\section{Leakage through a gas curtain above a moving wafer}

\subsection{Premises and conventions}

In spatial etching of Al$_2$O$_3$ the wafer passes from an HF zone to a neighbouring zone under a head that holds nitrogen between the two. Let $x$ run along the wafer from the HF zone, at $x=0$, to the neighbouring zone, at $x=L$. HF that arrives at $x=L$ is the leakage. Let $y$ run from the wafer, at $y=0$, to the head, at $y=h$, and put $\eta=y/h$. The wafer moves at $V\ge 0$ in the direction of $+x$, towards the leak. The head is at rest. The gap mean of the gas velocity is $-U$ with $U>0$, so the net nitrogen flow is directed against the leak. Angle brackets denote the gap mean,
\begin{equation}
\langle f\rangle=\int_0^1 f(\eta)\,d\eta ,\qquad \|f\|=\langle f^2\rangle^{1/2},
\label{eq:mean}
\end{equation}
and a prime denotes $d/d\eta$. The derivation rests on these premises.
\begin{enumerate}
\item The flow is steady in the frame of the head, laminar, two-dimensional and parallel to $x$. Density and viscosity $\mu$ are constant, and the gas does not slip at either wall.
\item No nitrogen is injected between $x=0$ and $x=L$, so $U$ is the same at every $x$.
\item HF is dilute. It leaves the flow unchanged and diffuses by Fick's law with a constant coefficient $D$.
\item Within the curtain, wafer and head neither take up nor release HF.
\end{enumerate}

\subsection{Velocity in the gap}

For steady parallel flow the momentum balance is $\mu u''/h^2=dp/dx$. The left side depends on $\eta$ alone and the right side on $x$ alone, so both are constant and $u$ is a quadratic in $\eta$. The wall conditions $u(0)=V$ and $u(1)=0$ leave one free constant $A$:
\begin{equation}
u=V(1-\eta)+A\,\eta(1-\eta).
\end{equation}
Its mean is $V/2+A/6$. Setting this equal to $-U$ gives $A=-6W$, where
\begin{equation}
W=U+\tfrac12 V ,\qquad u=V(1-\eta)-6W\eta(1-\eta).
\label{eq:u}
\end{equation}
The pressure-driven part must therefore cancel the mean drag $V/2$ of the wafer and also supply the net flow $U$. Since $u''=12W$, the pressure rises towards the leak by $12\mu WL/h^2$ over the curtain.

Split the velocity into its mean and a deviation, $u=-U+w$. Then $\langle w\rangle=0$ and
\begin{equation}
w=V\left(\tfrac12-\eta\right)+W\left(1-6\eta+6\eta^2\right).
\label{eq:w}
\end{equation}
The first bracket lies between $-1/2$ and $1/2$, the second between $-1/2$ and $1$. Hence $|w|\le V/2+W$. At the wafer both brackets reach their upper limits, so the largest deviation is
\begin{equation}
w_m=\tfrac12V+W=U+V .
\label{eq:wm}
\end{equation}

\subsection{Modes of the concentration}

The steady balance of HF and the condition of inert walls are
\begin{equation}
u\,\frac{\partial c}{\partial x}=D\left(\frac{\partial^2c}{\partial x^2}+\frac1{h^2}\frac{\partial^2c}{\partial\eta^2}\right),\qquad
\frac{\partial c}{\partial\eta}=0\ \text{ at }\ \eta=0,1 .
\label{eq:balance}
\end{equation}
A uniform concentration solves this problem. Further solutions have the form $c=e^{-\lambda x}\varphi(\eta)$. Insertion gives
\begin{equation}
\varphi''+\frac{\lambda h^2}{D}\,(u+D\lambda)\,\varphi=0,\qquad \varphi'(0)=\varphi'(1)=0 .
\label{eq:mode}
\end{equation}
The rates $\lambda$ are real. To see this, multiply by $\varphi^*$, average, and integrate the first term by parts:
\begin{equation}
\lambda^2h^2\langle|\varphi|^2\rangle+\lambda\frac{h^2}{D}\langle u|\varphi|^2\rangle-\langle|\varphi'|^2\rangle=0 .
\end{equation}
For a non-constant $\varphi$ this is a quadratic in $\lambda$ with real coefficients, a positive leading one and a negative last one. Its discriminant is positive, so both roots are real. A constant $\varphi$ requires $\lambda(u+D\lambda)=0$ at every $\eta$, which gives $\lambda=0$ because $u$ varies across the gap.

\subsection{The slowest decay}

With $a=\lambda h^2/D$, equation \eqref{eq:mode} reads
\begin{equation}
-\varphi''-a w\varphi=\kappa\varphi ,\qquad \kappa=a(D\lambda-U).
\label{eq:sl}
\end{equation}
For a fixed real $\lambda$ the left equation is a Sturm--Liouville problem with simple eigenvalues $\kappa_0(\lambda)<\kappa_1(\lambda)<\dots$, and the eigenfunction of $\kappa_0$ has no zero. A mode exists where one of these eigenvalues equals $a(D\lambda-U)$.

Three properties of $\kappa_0$ follow from its variational form, the minimum of $\langle\varphi'^2\rangle-a\langle w\varphi^2\rangle$ over functions with $\langle\varphi^2\rangle=1$. First, it is a minimum of functions linear in $\lambda$ and so is concave. Secondly, the trial function $\varphi=1$ gives $\kappa_0\le0$. Thirdly, $\kappa_0(0)=0$ with constant eigenfunction, so first-order perturbation theory gives the slope $-(h^2/D)\langle w\rangle=0$ there.

Consider now
\begin{equation}
f(\lambda)=\frac{\lambda h^2}{D}(D\lambda-U)-\kappa_0(\lambda).
\end{equation}
This function is convex, vanishes at $\lambda=0$, starts with the negative slope $-Uh^2/D$, and grows without bound because $-\kappa_0\ge0$. It has one positive root. Between zero and this root, $a(D\lambda-U)$ lies below $\kappa_0$, and at the root it equals $\kappa_0$. In that whole interval it is thus below $\kappa_1$ and all higher eigenvalues. Every other mode that decays towards the leak has a larger rate.

From here on $\lambda$ denotes this smallest positive rate and $\varphi$ its eigenfunction, taken positive and scaled to $\langle\varphi\rangle=1$. Since $\kappa_0\le0$, equation \eqref{eq:sl} also yields
\begin{equation}
\lambda\le U/D .
\label{eq:upper}
\end{equation}
The velocity profile cannot make the decay steeper than the mean flow and molecular diffusion would.

\subsection{Leakage in terms of the decay rate}

Averaging \eqref{eq:mode} removes $\varphi''$, because $\varphi'$ vanishes at both walls. What remains is
\begin{equation}
\langle u\varphi\rangle+D\lambda=0 .
\label{eq:noflux}
\end{equation}
The left side, times $he^{-\lambda x}$, is the HF flux of the decaying mode per unit width of the head. The decaying mode thus carries no net flux, and the leakage appears in the uniform mode.

As a premise on the ends, let the curtain contain these two modes, with gap means $c_0$ at $x=0$ and zero at $x=L$:
\begin{equation}
c=B+C\varphi\,e^{-\lambda x},\qquad B+C=c_0,\qquad B+Ce^{-\lambda L}=0 .
\end{equation}
The two end conditions give $B=-c_0/(e^{\lambda L}-1)$. The flux per unit width is $J=h\langle uc-D\,\partial c/\partial x\rangle=-hUB$, so
\begin{equation}
\frac{J}{hUc_0}=\frac1{e^{\lambda L}-1}\;\longrightarrow\;e^{-\lambda L}\qquad(\lambda L\to\infty).
\label{eq:leak}
\end{equation}
The arrow means that the ratio of the two sides tends to one. It remains to express $\lambda$ by $U$, $V$, $h$ and $D$.

\subsection{Expansion of the decay rate}

Write $\varphi=1+\psi$ with $\langle\psi\rangle=0$. Since $u=-U+w$ and $\langle w\rangle=0$, condition \eqref{eq:noflux} becomes
\begin{equation}
D\lambda=U-\langle w\psi\rangle .
\label{eq:lam}
\end{equation}
With this relation, $u+D\lambda=w-\langle w\psi\rangle$, and \eqref{eq:mode} turns into
\begin{equation}
\psi''=-a\left[w+\left(w\psi-\langle w\psi\rangle\right)-\langle w\psi\rangle\psi\right].
\label{eq:psi}
\end{equation}
No term has been dropped so far. The first term in the bracket does not contain $\psi$ and defines the leading part. Let $g$ satisfy
\begin{equation}
g''=-w,\qquad g'(0)=g'(1)=0,\qquad\langle g\rangle=0,
\end{equation}
which is possible because $\langle w\rangle=0$. Put $\psi=ag+\rho$, where $\rho$ collects the rest. Integration by parts gives $\langle wg\rangle=-\langle g''g\rangle=\langle g'^2\rangle$. Equation \eqref{eq:lam} then reads
\begin{equation}
\lambda D_{\rm eff}=U-\langle w\rho\rangle,\qquad D_{\rm eff}=D+\frac{h^2}{D}\langle g'^2\rangle .
\label{eq:exact}
\end{equation}

\subsection{The effective diffusion coefficient}

Integrating $g''=-w$ from the wafer with \eqref{eq:w} gives
\begin{equation}
g'=-\frac V2(\eta-\eta^2)-W(\eta-3\eta^2+2\eta^3)
=-\eta(1-\eta)\left[\frac V2+W(1-2\eta)\right].
\label{eq:gp}
\end{equation}
It vanishes at $\eta=1$ as required. In the square of \eqref{eq:gp} the cross term contains $\eta^2(1-\eta)^2(1-2\eta)$, which is odd about the middle of the gap and has zero mean. The other two terms need
\begin{equation}
\langle\eta^2(1-\eta)^2\rangle=\frac1{30},\qquad
\langle\eta^3(1-\eta)^3\rangle=\frac1{140}.
\end{equation}
Because $(1-2\eta)^2=1-4\eta(1-\eta)$, the second of them is
\begin{equation}
\langle\eta^2(1-\eta)^2(1-2\eta)^2\rangle=\frac1{30}-\frac4{140}=\frac1{210}.
\end{equation}
Therefore $\langle g'^2\rangle=V^2/120+W^2/210$, and
\begin{equation}
D_{\rm eff}=D+\frac{h^2V^2}{120D}+\frac{h^2(U+V/2)^2}{210D}.
\label{eq:deff}
\end{equation}
The second term comes from the shear of the moving wafer. The third comes from the pressure-driven counterflow, which persists for $V>0$ even as $U\to0$.

\subsection{Bound on the remainder}

Let $s=\|\psi\|$, $\nu=\|w\|$ and
\begin{equation}
\varepsilon=a w_m=\frac{\lambda h^2(U+V)}{D}.
\label{eq:eps}
\end{equation}
A function with zero mean and zero slope at both walls has a cosine series that starts at $\cos\pi\eta$. By Parseval's theorem its norm is at most $1/\pi^2$ times the norm of its second derivative. Moreover $\|w\psi-\langle w\psi\rangle\|\le w_ms$ and $|\langle w\psi\rangle|\le\nu s$. Equation \eqref{eq:psi} then gives
\begin{equation}
\pi^2s\le a(\nu+w_ms+\nu s^2).
\label{eq:s}
\end{equation}

Suppose $\varepsilon<\pi^2/3$. Then $s<1$, as the following continuity argument shows. Replace $w$ in the eigenvalue problem by $tw$ at fixed $a$, and raise $t$ from 0 to 1. The lowest eigenfunction changes continuously, starting from $s=0$. At $s=1$ the inequality would demand $\pi^2\le ta(2\nu+w_m)\le3\varepsilon$, where $\nu\le w_m$ was used. This contradicts the supposition, so $s$ never reaches 1.

With $s<1$ and $\nu\le w_m$, \eqref{eq:s} yields $s\le a\nu/(\pi^2-2\varepsilon)$. The function $\rho$ obeys \eqref{eq:psi} without the first term in the bracket, so $\|\rho\|\le 2aw_ms/\pi^2$. Using $|\langle w\rho\rangle|\le\nu\|\rho\|$ in \eqref{eq:exact} and dividing by $\lambda D_{\rm eff}$,
\begin{equation}
\left|\frac{U}{\lambda D_{\rm eff}}-1\right|\le\delta,\qquad
\delta=\frac{2\varepsilon}{\pi^2(\pi^2-2\varepsilon)}\,\frac{h^2\nu^2}{DD_{\rm eff}},\qquad
\nu^2=\frac{V^2}{12}+\frac{W^2}{5}.
\label{eq:bound}
\end{equation}
The last factor in $\delta$ cannot grow without limit. Comparing coefficients, $\nu^2\le42\,(V^2/120+W^2/210)$, and \eqref{eq:deff} then gives $h^2\nu^2/(DD_{\rm eff})\le42$. Hence $\delta\to0$ as $\varepsilon\to0$, whatever the ratio of $U$ to $V$.

\subsection{Result and its condition}

For $\varepsilon\ll1$ the decay rate is $U/D_{\rm eff}$, and for a long curtain \eqref{eq:leak} becomes
\begin{equation}
\frac{J}{hUc_0}\sim\exp\left(-\frac{UL}{D_{\rm eff}}\right),
\label{eq:result}
\end{equation}
with $D_{\rm eff}$ from \eqref{eq:deff}. The condition says that the decay length $1/\lambda$ is much larger than $(U+V)h^2/D$, the distance covered at the speed $U+V$ during the cross-gap diffusion time $h^2/D$. When $(U+V)h/D$ is of order one, this is the same as a decay length much larger than $h$. By \eqref{eq:upper} it is sufficient that $U(U+V)h^2/D^2\ll1$, which can be checked before $\lambda$ is known.

The similarity sign in \eqref{eq:result} refers to the exponent. By \eqref{eq:bound} the two exponents $\lambda L$ and $UL/D_{\rm eff}$ differ by at most $\delta\lambda L$. The leakage itself is given to a small relative error if $\delta\lambda L\ll1$ as well.

The condition also bars a tempting use of the formula. At fixed $V$, the expression $U/D_{\rm eff}$ has a maximum at $U^2=210D^2/h^2+2V^2$, as if a stronger curtain would leak more beyond it. At the maximum the expression equals $105D/(h^2W)$, and inserting it for $\lambda$ in \eqref{eq:eps} gives at least 105. If $\varepsilon$ were below $\pi^2/3$, however, \eqref{eq:bound} would limit the same quantity to $(1+84/\pi^2)\,\pi^2/3=\pi^2/3+28$, which is smaller. The maximum therefore lies outside the condition and gives no optimum for the nitrogen flow.

\subsection{Numerical illustration}

Take a model head with a gap of 0.5 mm and a nitrogen curtain of length 50 mm between the HF zone and its neighbour. The Al$_2$O$_3$-coated wafer moves towards the leak at 1 m/s, and the net mean curtain flow against it is 0.01 m/s. The diffusion coefficient of HF in nitrogen is assumed to be 0.5 cm$^2$/s. The results are those of this model.

The three terms of \eqref{eq:deff} are 0.5 cm$^2$/s from molecular diffusion, 0.417 cm$^2$/s from the wafer shear and 0.0619 cm$^2$/s from the counterflow. Their sum is $D_{\rm eff}=$ 0.979 cm$^2$/s. The decay length $D_{\rm eff}/U$ is 9.79 mm, and the exponent $UL/D_{\rm eff}$ is 5.11. Equation \eqref{eq:leak} with $\lambda=U/D_{\rm eff}$ gives the leakage $J/(hUc_0)=$ 0.608 \%. With $D$ in place of $D_{\rm eff}$ the result would be smaller by a factor of 134.

To test the expansion, \eqref{eq:sl} is solved numerically in the basis $1,\sqrt2\cos n\pi\eta$ with $n\le7$. The products of cosines reduce the matrix of $w$ to the integrals
\begin{equation}
\langle w\cos n\pi\eta\rangle=\frac{V[1-(-1)^n]+6W[1+(-1)^n]}{n^2\pi^2}\quad(n\ge1).
\end{equation}
With $z=\lambda h$, the condition for the slow mode is $z(z-Uh/D)=\kappa_0$. It is solved by repeating $z\to(Uh/D)/(1-\kappa_0/z^2)$ from the start value $Uh/D_{\rm eff}$. The decay length found in this way is 9.84 mm, and the leakage from \eqref{eq:leak} is 0.625 \%. The parameter $\varepsilon$ is 0.513, below $\pi^2/3$. The rate $U/D_{\rm eff}$ deviates from the numerical one by 0.54 \%, within the bound $\delta=$ 8.1 \%.

The leakage climbs steeply with the wafer speed, away from the constant value that molecular diffusion alone would give, and the curves for $U/D_{\rm eff}$ and for the numerical rate nearly coincide. Plotted is $J/(hUc_0)$ from \eqref{eq:leak} against $V$, with the net curtain flow held at 0.01 m/s, the gap at 0.5 mm, the curtain length at 50 mm and $D$ at 0.5 cm$^2$/s.

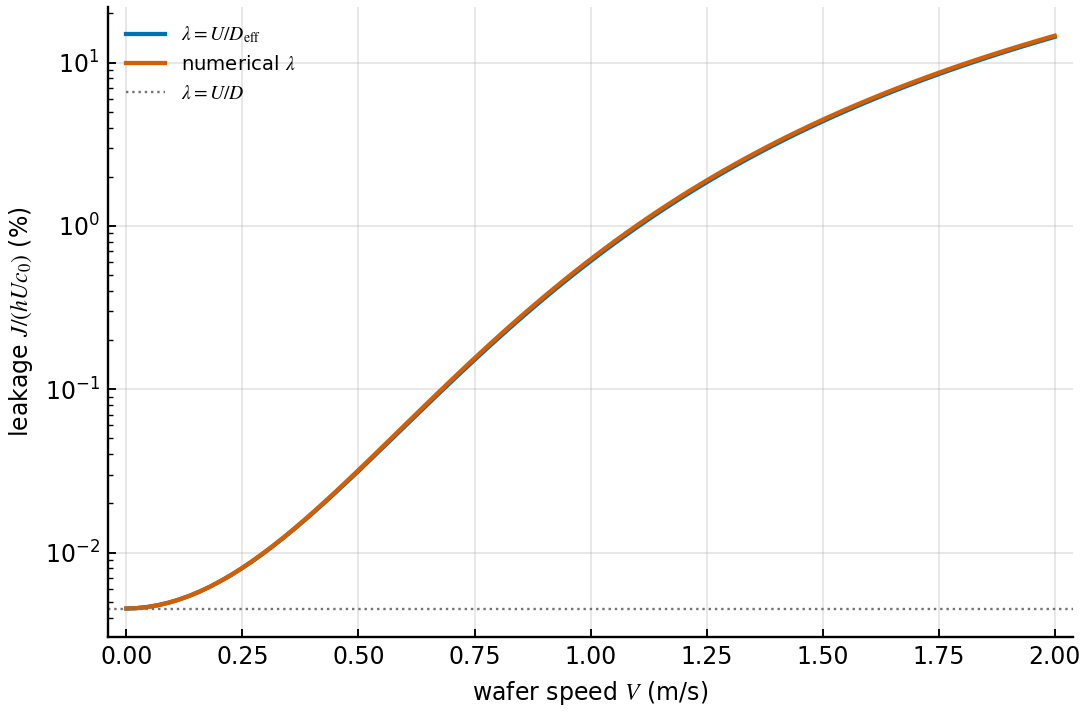

